\section{The frozen-bath assumption in the yield of peroxymonosulfuric acid}

\subsection{The equilibrium and its yield}

Mixing sulfuric acid with aqueous hydrogen peroxide forms peroxymonosulfuric acid by
\begin{equation}
\mathrm{H_2SO_4+H_2O_2\rightleftharpoons H_2SO_5+H_2O}.
\label{eq:reaction}
\end{equation}
Let $a$, $p$ and $w$ be the initial amounts, in moles, of sulfuric acid, hydrogen peroxide and water, all positive. No peroxymonosulfuric acid is present at the start, and $x$ is the amount of it at equilibrium. Each amount is a total: protonated and deprotonated forms of a species are counted together. The bath is closed, reaction \eqref{eq:reaction} is the only reaction that changes these totals, and their quotient at equilibrium is taken to be a constant $K$ at the bath temperature. Two molecules stand on each side of the reaction, so the volume cancels and $K$ can be written with amounts:
\begin{equation}
K=\frac{x\,(w+x)}{(a-x)(p-x)} .
\label{eq:K}
\end{equation}
Clearing the denominator gives
\begin{equation}
(K-1)x^2-\bigl[K(a+p)+w\bigr]x+Kap=0 .
\label{eq:quadratic}
\end{equation}
The physical root lies between zero and the smaller of $a$ and $p$. There is one such root, because the right side of \eqref{eq:K} rises continuously from zero to infinity over that interval.

The yield based on peroxide is $y=x/p$. With $B=K(a+p)+w$, the physical root gives
\begin{equation}
y=\frac{2Ka}{B+\sqrt{B^2-4(K-1)Kap}} .
\label{eq:exact}
\end{equation}
This form also holds at $K=1$, where the quadratic term vanishes.

\subsection{Where the assumption enters}

Dividing \eqref{eq:K} by the appropriate factors isolates the ratio of converted to unconverted peroxide:
\begin{equation}
\frac{y}{1-y}=K\,\frac{a-x}{w+x} .
\label{eq:ratio}
\end{equation}
The short formula for the yield follows when the amounts of acid and water on the right are frozen at their initial values, $a-x\to a$ and $w+x\to w$. Then
\begin{equation}
y_0=\frac{Ka}{Ka+w},\qquad 1-y_0=\frac{w}{Ka+w} .
\label{eq:frozen}
\end{equation}
The assumption therefore has two parts. The reaction must consume little of the acid, and it must add little to the water. A large excess of acid over peroxide secures the first part, since $x<p$. It does not secure the second, which compares $x$ with $w$.

The limit $a\to\infty$ at fixed $K$, $p$ and $w$ shows the difference. Equation \eqref{eq:ratio} then requires $y\to1$ and $x\to p$, and the unconverted fraction obeys
\begin{equation}
Ka(1-y)\to w+p,
\qquad\text{whereas}\qquad
Ka(1-y_0)\to w .
\label{eq:limit}
\end{equation}
Both yields tend to one, but the ratio of the unconverted peroxide in the frozen bath to that at the full equilibrium, $(1-y_0)/(1-y)$, tends to $w/(w+p)$, not to one. If instead $p\to0$ at fixed $K$, $a$ and $w$, both parts of the assumption are satisfied and $y\to y_0$. This second limit is the starting point for the correction.

The sign of the error follows without an expansion. For $x>0$ the right side of \eqref{eq:ratio} is smaller than $Ka/w$, and $y/(1-y)$ increases with $y$. Hence $y<y_0$: the frozen bath overestimates the yield.

\subsection{The first correction}

Taking the logarithm of \eqref{eq:ratio} separates the two changes in the bath:
\begin{equation}
\ln\frac{y}{1-y}=\ln\frac{Ka}{w}
+\ln\!\left(1-\frac{x}{a}\right)-\ln\!\left(1+\frac{x}{w}\right).
\label{eq:log}
\end{equation}
The second term on the right describes acid depletion and the third describes water release. To first order in $p$, the amount $x$ in these terms may be replaced by $py_0$, so their sum is $-py_0(1/a+1/w)$. On the left, a small change $\delta y$ about $y_0$ changes the logarithm by $\delta y/[y_0(1-y_0)]$. Equating the two gives
\begin{equation}
\delta y=-\sigma\,y_0^2(1-y_0),
\qquad
\sigma=p\left(\frac1a+\frac1w\right).
\label{eq:first}
\end{equation}
The contribution of acid depletion stands to that of water release as $1/a$ to $1/w$, that is, as $w$ to $a$. In a bath with more acid than water, water release is the larger contribution.

Two relative measures answer different questions. The yield changes by the fraction
\begin{equation}
\frac{\delta y}{y_0}=-\sigma\,y_0(1-y_0),
\label{eq:relyield}
\end{equation}
and the unconverted peroxide changes by the fraction
\begin{equation}
\frac{-\delta y}{1-y_0}=\sigma\,y_0^2 .
\label{eq:relleft}
\end{equation}
The second fraction exceeds the magnitude of the first by the factor $y_0/(1-y_0)=Ka/w$ when $Ka>w$. The same shift in moles is then compared with a smaller amount.

These expressions also give bounds that do not require a value of $K$. Since
\begin{equation}
\frac14-y_0(1-y_0)=\left(y_0-\frac12\right)^2\ge0,
\label{eq:bound}
\end{equation}
the magnitude of the first-order relative correction to the yield is at most $\sigma/4$, reached at $K=w/a$. The first-order relative correction to the unconverted peroxide is below $\sigma$, because $y_0<1$.

\subsection{What the first correction leaves}

The next term measures the remainder. With $S=Ka+w$, equation \eqref{eq:ratio} can be rearranged as
\begin{equation}
y=y_0-\frac{p}{S}\,g(y),\qquad g(y)=y\bigl[K(1-y)+y\bigr].
\label{eq:fixed}
\end{equation}
Insert $y=y_0+py_1+p^2y_2+\cdots$ and collect powers of $p$. The first power gives $y_1=-g(y_0)/S$, which reproduces \eqref{eq:first}. The second gives $y_2=g(y_0)g'(y_0)/S^2$. The two factors are
\begin{equation}
g(y_0)=\frac{K^2a(a+w)}{S^2},\qquad
g'(y_0)=\frac{K\,[\,w+(2-K)a\,]}{S},
\end{equation}
and therefore
\begin{equation}
y_2=\frac{K^3a(a+w)\,[\,w+(2-K)a\,]}{S^5}.
\label{eq:second}
\end{equation}
This coefficient is positive for $K<2+w/a$ and negative for $K>2+w/a$. To second order, the first correction thus lowers the yield slightly too far in the former case and not far enough in the latter.

\subsection{Size in a 10:1 mix}

Consider a model bath made from 1000 cm$^3$ of acid stock and 100 cm$^3$ of peroxide stock, a 10:1 mix by volume. The acid stock contains 96\,\% sulfuric acid by mass and the peroxide stock 30\,\% hydrogen peroxide by mass; the rest of each is water. The densities are assumed to be 1.8 g/cm$^3$ for the acid stock and 1.1 g/cm$^3$ for the peroxide stock. The equilibrium constant is assumed to be $K=2$. The numbers below belong to this model.

Write $V_i$, $\rho_i$ and $f_i$ for the volume, density and solute mass fraction of stock $i$, with $i=\mathrm A$ for acid and $i=\mathrm P$ for peroxide. The initial amounts are
\begin{equation}
\begin{aligned}
a&=\frac{V_{\mathrm A}\rho_{\mathrm A}f_{\mathrm A}}{M_{\mathrm{H_2SO_4}}},\qquad
p=\frac{V_{\mathrm P}\rho_{\mathrm P}f_{\mathrm P}}{M_{\mathrm{H_2O_2}}},\\
w&=\frac{V_{\mathrm A}\rho_{\mathrm A}(1-f_{\mathrm A})+V_{\mathrm P}\rho_{\mathrm P}(1-f_{\mathrm P})}{M_{\mathrm{H_2O}}}.
\end{aligned}
\label{eq:amounts}
\end{equation}
The volumes are those measured before mixing, so a change of total volume on mixing does not enter. Atomic masses of 1.008 amu for H, 15.999 amu for O and 32.06 amu for S give
\begin{equation}
a=17.6\ \mathrm{mol},\qquad
p=0.970\ \mathrm{mol},\qquad
w=8.27\ \mathrm{mol}.
\end{equation}
The acid exceeds the peroxide by a factor of 18.2 in moles, but the water exceeds it by a factor of only 8.53. The water in both stocks is included in $w$; the expansion concerns the change that the reaction makes to this initial composition.

The frozen bath predicts a yield of 80.99\,\%. The parameter in \eqref{eq:first} is $\sigma=0.172$, and the first correction lowers the yield by 2.15 percentage points. Acid depletion accounts for 0.687 of these points and water release for 1.46. The corrected yield is 78.84\,\%, while the root \eqref{eq:exact} gives 78.86\,\%. The remaining difference is 0.019 percentage points; the second-order term \eqref{eq:second}, multiplied by $p^2$, supplies 0.018 of them.

Relative to the frozen-bath yield, the first correction is a loss of 2.65\,\%. Relative to the unconverted peroxide, it is a gain of 11.3\,\%. In amounts, the frozen bath leaves 0.184 mol of hydrogen peroxide, and the full equilibrium leaves 0.205 mol. A calculation of the remaining peroxide is therefore more sensitive to the assumption than a calculation of the yield.

Since $K$ is assumed, the same bath is evaluated for two further assumed values. The last column is the first-order relative increase in unconverted peroxide, $\sigma y_0^2$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$K$ & $y_0$ (\%) & $y_0+\delta y$ (\%) & $y$ (\%) & $\sigma y_0^2$ (\%)\\
\hline
0.5 & 51.58 & 49.36 & 49.48 & 4.59\\
2 & 80.99 & 78.84 & 78.86 & 11.3\\
10 & 95.52 & 94.81 & 94.78 & 15.7\\
\hline
\end{tabular}
\end{center}

The first-order yield lies below the root in the first two rows and above it in the third. This agrees with the sign change of \eqref{eq:second}, which for this bath occurs at $K=2+w/a=2.47$.

The bounds from \eqref{eq:bound} and \eqref{eq:relleft} remove the choice of $K$ from the estimate. For these initial amounts, the first correction reduces the yield by at most 4.31\,\% of its frozen-bath value. It raises the unconverted peroxide by less than 17.2\,\% of its frozen-bath value.

The magnitude of the relative change from the frozen-bath value is plotted against $K$ for the yield and for the unconverted peroxide, with the initial amounts of this bath held fixed. The first-order loss of yield peaks at $\sigma/4$, where $K=w/a=0.469$, and falls off on both sides, while the first-order gain in unconverted peroxide keeps rising toward $\sigma$. At large $K$ the gain at the full equilibrium passes slightly above $\sigma$, which bounds only the first correction.

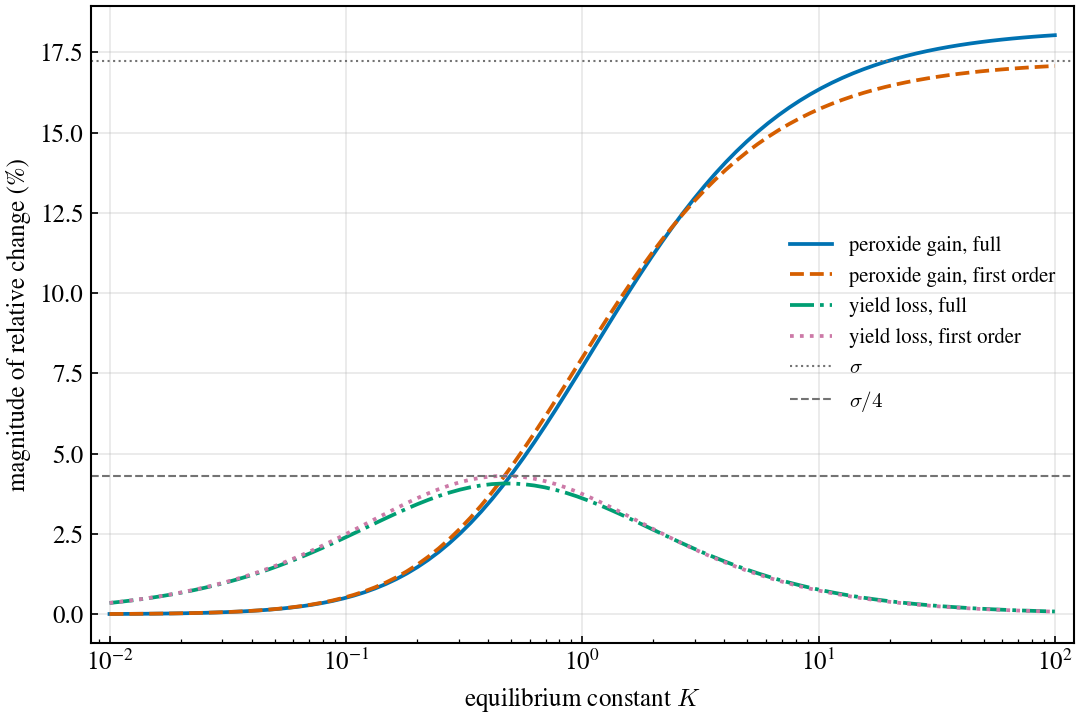

